# Burial limit for amorphous oxide growth

## Problem

An oxide film grows along its surface normal. Its structural units arrive disordered and can order while they are near the surface. The following premises hold.

1. The growth speed $v>0$ is constant. A unit deposited at time $t=0$ keeps its height in the film, so its depth below the moving surface at time $t$ is $z=vt$.
2. The substrate temperature $T$ is uniform and constant during growth.
3. While its depth is less than $a$, a disordered unit orders by one thermally activated hop. The rate is
$$\Gamma(T)=\nu\,e^{-E/kT},$$
with constant attempt frequency $\nu>0$ and constant barrier $E>0$. Given that a unit is still disordered at time $t$, it hops between $t$ and $t+\delta t$ with probability $\Gamma\,\delta t+o(\delta t)$, whatever its earlier history.
4. An ordered unit stays ordered.
5. A unit at depth $a$ or more is buried, and its hop rate is zero.

Here $k$ is the Boltzmann constant, $T$ is the absolute temperature and $\ln$ is the natural logarithm. Disorder is called frozen in when a unit is still disordered at burial. The burial temperature $T_a$ is defined as the temperature at which the mean waiting time for a hop, calculated without burial, equals the time available before burial.

**(a)** Find the expected fraction $\varphi$ of units whose disorder is frozen in.

**(b)** Derive $T_a$ and the condition for its existence.

**(c)** Express $\varphi$ through $T/T_a$, and state in what sense disorder is frozen in below $T_a$.

**(d)** Find the temperature interval in which $\varphi$ falls from $9/10$ to $1/10$.

**(e)** Find how $T_a$ depends on the growth speed, and find the speed that separates the two regimes at a fixed temperature.

**(f)** Replace the abrupt end of mobility at depth $a$ by a gradual one, and find what takes the place of $a$.

**(g)** Let the barrier differ from unit to unit, with the same $\nu$ for all. Find the barrier that separates the two regimes at a fixed temperature.

**(h)** Evaluate the results for a model of sputtered zinc tin oxide with an assumed ordering barrier of 1 eV, an assumed attempt frequency of 10¹³ s$^{-1}$ and an assumed mobile surface layer of thickness 0.3 nm. The growth speed is 0.1 nm/s. Compare substrate temperatures of 300 K and 400 K.

## Solution

### (a) Fraction frozen in

By premise 1 the unit reaches depth $a$ when $vt=a$. The time available for ordering is therefore
$$t_b=\frac{a}{v}.$$

Let $P(t)$ be the probability that the unit is still disordered at time $t$, with $0\le t\le t_b$. To be disordered at $t+\delta t$, it must be disordered at $t$ and must not hop in the following interval. Premise 4 excludes any return from the ordered state. Hence
$$P(t+\delta t)=P(t)\,\bigl[1-\Gamma\,\delta t+o(\delta t)\bigr].$$

Subtract $P(t)$, divide by $\delta t$ and let $\delta t\to0$:
$$\frac{dP}{dt}=-\Gamma P.$$

Premise 2 makes $\Gamma$ constant in time. Multiplication by $e^{\Gamma t}$ then gives
$$\frac{d}{dt}\bigl(P\,e^{\Gamma t}\bigr)=0 .$$

The unit arrives disordered, so $P(0)=1$ and the constant value of $P e^{\Gamma t}$ is 1. Thus
$$P(t)=e^{-\Gamma t}.$$

After $t_b$ the rate vanishes by premise 5, and $P$ keeps the value it has at burial. Every unit has this same probability of remaining disordered. The expected number of disordered units among $M$ buried units is the sum of $M$ equal probabilities, and division by $M$ gives the expected fraction:
$$\boxed{\varphi=e^{-N},\qquad N=\Gamma t_b=\frac{\nu a}{v}\,e^{-E/kT}.}$$

This step uses the additivity of expectation values, which holds whether or not the hops of different units are independent.

### (b) Burial temperature

Without burial, the probability that the hop falls between $t$ and $t+dt$ is the probability of being disordered at $t$ times $\Gamma\,dt$, that is $\Gamma e^{-\Gamma t}dt$. The mean waiting time follows by integration by parts:
$$\langle t\rangle=\int_0^\infty t\,\Gamma e^{-\Gamma t}\,dt
=\Bigl[-t\,e^{-\Gamma t}\Bigr]_0^\infty+\int_0^\infty e^{-\Gamma t}\,dt=\frac1\Gamma .$$

The boundary term vanishes at both ends. The definition $\langle t\rangle=t_b$ therefore reads $\Gamma t_b=1$, or
$$N(T_a)=1 .$$

Introduce the dimensionless numbers
$$A=\frac{\nu a}{v},\qquad L=\ln A .$$

Then $N(T)=A\,e^{-E/kT}$, and its derivative is
$$\frac{dN}{dT}=N\,\frac{E}{kT^2}>0 .$$

So $N$ rises continuously and strictly with temperature. It tends to 0 for $T\to0^+$ and to $A$ for $T\to\infty$, and it stays below $A$ at every finite temperature. Two cases follow.

- If $A>1$, the value $N=1$ is reached at one finite temperature.
- If $A\le1$, then $N<1$ at every finite temperature, and no burial temperature exists. In this case $\varphi>1/e$ at every finite temperature.

For $A>1$, take the logarithm of $A\,e^{-E/kT_a}=1$:
$$\ln A-\frac{E}{kT_a}=0 .$$

Since $L=\ln A$ is positive, division by it is allowed, and
$$\boxed{T_a=\frac{E}{k\ln(\nu a/v)},\qquad \frac{\nu a}{v}>1 .}$$

The condition $\nu a/v>1$ is kept in parts (c) to (e).

### (c) Meaning of the limit

From (b), $E/k=L\,T_a$. Insert this and $A=e^L$ into $N$:
$$N=e^{L}\,e^{-LT_a/T}=\exp\!\left[L\left(1-\frac{T_a}{T}\right)\right].$$

With the reduced temperature $\theta=T/T_a$, the frozen fraction is
$$\boxed{\varphi(\theta)=\exp\!\left\{-\exp\!\left[L\left(1-\frac1\theta\right)\right]\right\}.}$$

At $\theta=1$ the inner exponent is zero, so $N=1$ and $\varphi=1/e$. Because $N$ rises strictly with $T$, $\varphi=e^{-N}$ falls strictly. Therefore
$$T<T_a\;\Longleftrightarrow\;\varphi>\frac1e,\qquad
T>T_a\;\Longleftrightarrow\;\varphi<\frac1e .$$

This is the meaning of "frozen in below $T_a$" at finite $L$: the frozen fraction passes continuously through $1/e$ at $T_a$.

The slope at this point follows from the chain rule:
$$\frac{d\varphi}{d\theta}=-\varphi\,N\,\frac{L}{\theta^2},\qquad
\left.\frac{d\varphi}{d\theta}\right|_{\theta=1}=-\frac{L}{e}.$$

The magnitude of the slope grows in proportion to $L$. Now hold $\theta$ fixed and let $L\to\infty$.

- For $\theta<1$ the bracket $1-1/\theta$ is negative, so $N\to0$ and $\varphi\to1$.
- For $\theta>1$ the bracket is positive, so $N\to\infty$ and $\varphi\to0$.

In this limit the frozen fraction becomes a step at $T_a$.

### (d) Width of the transition

Let $T_q$ be the temperature at which $\varphi=q$, with $0<q<1$. From $e^{-N}=q$,
$$N(T_q)=\ln\frac1q .$$

Take the logarithm of $A\,e^{-E/kT_q}=\ln(1/q)$ and solve for the temperature:
$$T_q=\frac{E}{k\,[\,L-\ln\ln(1/q)\,]},\qquad A>\ln\frac1q .$$

The condition expresses that $N$ stays below $A$. For the two required fractions write
$$\alpha=\ln\ln 10,\qquad \beta=\ln\ln\frac{10}{9}.$$

Both temperatures exist if $A>\ln10$, because $\ln(10/9)<\ln10$. Since $\varphi$ falls with temperature, $T_{1/10}$ is the higher of the two. With $E/k=LT_a$ the interval is
$$\Delta T=T_{1/10}-T_{9/10}
=L\,T_a\left(\frac1{L-\alpha}-\frac1{L-\beta}\right).$$

Over the common denominator, the numerator is $(L-\beta)-(L-\alpha)=\alpha-\beta$. Hence
$$\boxed{\Delta T=T_a\,\frac{L(\alpha-\beta)}{(L-\alpha)(L-\beta)},\qquad
\alpha-\beta=\ln\frac{\ln10}{\ln(10/9)} .}$$

For $L\to\infty$ the ratio $\Delta T/T_a$ tends to zero as $(\alpha-\beta)/L$, in agreement with the step found in (c).

### (e) Growth speed

Keep $\nu$, $a$ and $E$ fixed. If the speed changes from $v$ to $rv$, with $0<r<A$, then $A$ becomes $A/r$, which still exceeds 1. The logarithm becomes $L-\ln r$, and
$$T_a(rv)=\frac{E}{k(L-\ln r)} .$$

The reciprocal temperatures differ by
$$\boxed{\frac1{T_a(rv)}-\frac1{T_a(v)}=-\frac{k}{E}\ln r .}$$

For $r>1$ the right-hand side is negative, so faster growth raises the burial temperature. The differential form follows from $dL/d\ln v=-1$:
$$\frac{dT_a}{d\ln v}=-\frac{E}{kL^2}\frac{dL}{d\ln v}=\frac{E}{kL^2}=\frac{kT_a^2}{E}.$$

At a fixed temperature, the condition $N=1$ can instead be solved for the speed:
$$\boxed{v_*(T)=\nu a\,e^{-E/kT}.}$$

Comparison with $N$ from (a) gives $N=v_*/v$ and thus $\varphi=e^{-v_*/v}$. Growth faster than $v_*$ leaves more than the fraction $1/e$ disordered, and growth slower than $v_*$ leaves less.

### (f) Gradual burial

Replace premises 3 and 5 by a hop rate $\Gamma(T)\,g(z)$ that depends on depth. The function $g$ is non-negative, piecewise continuous and independent of temperature, and its integral over all depths is finite and positive. The argument of (a) applies to each short time interval with the rate at the current depth $z=vt$:
$$\frac{dP}{dt}=-\Gamma\,g(vt)\,P .$$

Divide by $P$ and integrate from $t=0$, where $P=1$, to $t\to\infty$. The substitution $z=vt$, $dt=dz/v$ gives
$$\ln P(\infty)=-\Gamma\int_0^\infty g(vt)\,dt=-\frac{\Gamma}{v}\int_0^\infty g(z)\,dz .$$

The frozen fraction is now $P(\infty)$, and it has the form found in (a) with
$$\boxed{a\;\longrightarrow\;\ell=\int_0^\infty g(z)\,dz .}$$

The temperature at which $\varphi=1/e$ is accordingly $E/[k\ln(\nu\ell/v)]$, provided $\nu\ell/v>1$. Two profiles serve as checks.

- For $g=1$ at $z<a$ and $g=0$ beyond, the integral is $\ell=a$, which restores the abrupt case.
- For $g=e^{-z/\lambda}$ with $\lambda>0$, the integral is $\ell=\lambda$. The decay length takes the place of the layer thickness.

### (g) Spread of barriers

Return to abrupt burial with $A>1$. At a fixed temperature, a unit with barrier $E'$ remains disordered with probability
$$\varphi(E')=\exp\!\left(-A\,e^{-E'/kT}\right).$$

This probability rises strictly with $E'$. It equals $1/e$ when $A\,e^{-E'/kT}=1$, which gives the dividing barrier
$$\boxed{E_*(T)=kT\ln\frac{\nu a}{v}.}$$

Units with $E'>E_*$ remain disordered with probability greater than $1/e$, and units with $E'<E_*$ with probability less than $1/e$. For a single barrier $E$, the statement $E>E_*(T)$ is equivalent to $T<T_a$, because $E=kT_aL$ and $E_*=kTL$.

### (h) Numerical illustration

The barrier, attempt frequency and layer thickness are assumed, so the following values belong to the model film.

**Time before burial.** The quotient $t_b=a/v$ is 3 s.

**Logarithm.** The product of attempt frequency and burial time is $A=\nu a/v=$ 3.00 × 10¹³, and $L=\ln A=$ 31.0. The condition $A>\ln10$ is satisfied, so $T_a$ and both ends of the transition interval exist.

**Burial temperature.** The formula $T_a=E/(kL)$ gives **374 K**.

**Width.** The frozen fraction falls from $9/10$ at 349 K to $1/10$ at 384 K. The interval is $\Delta T=$ 35.6 K.

**Comparison of the substrate temperatures.**

- At 300 K, $N=$ 4.76 × 10⁻⁴ and $\varphi=$ 0.99952. This temperature lies below $T_a$, and the expected ordered fraction is $1-\varphi=$ 4.76 × 10⁻⁴.
- At 400 K, $N=$ 7.55 and $\varphi=$ 5.29 × 10⁻⁴. This temperature lies above $T_a$.

**Effect of growth speed.** Growth ten times as fast raises the burial temperature to 404 K. At 300 K the separating speed is $v_*=$ 4.76 × 10⁻⁵ nm/s. The stated growth speed exceeds it, in agreement with $N<1$.

The frozen fraction falls continuously from near 1 to near 0, and growth ten times as fast shifts this fall to higher temperatures. The curves show $\varphi$ against $T$ for growth speeds of 0.1 nm/s and 1 nm/s, with the barrier held at 1 eV, the attempt frequency at 10¹³ s$^{-1}$ and the layer thickness at 0.3 nm. Each curve crosses the horizontal line $\varphi=1/e$ at its own burial temperature, marked by a vertical line.

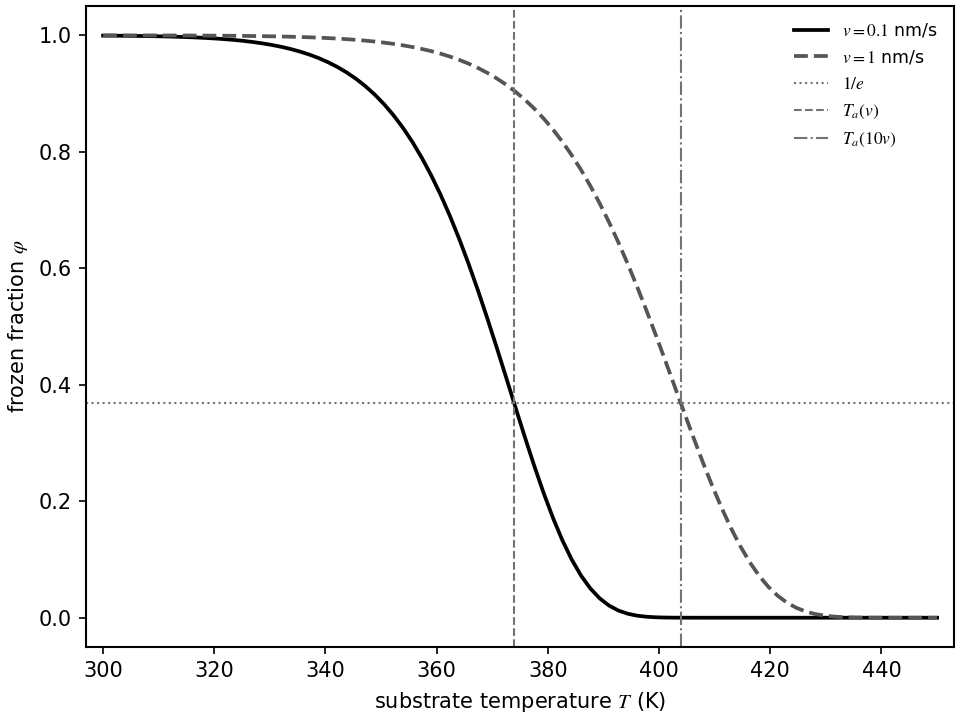

**Dividing barrier.** At 300 K, $E_*=$ 0.802 eV. The assumed barrier of 1 eV is higher, which again places the film in the regime $\varphi>1/e$.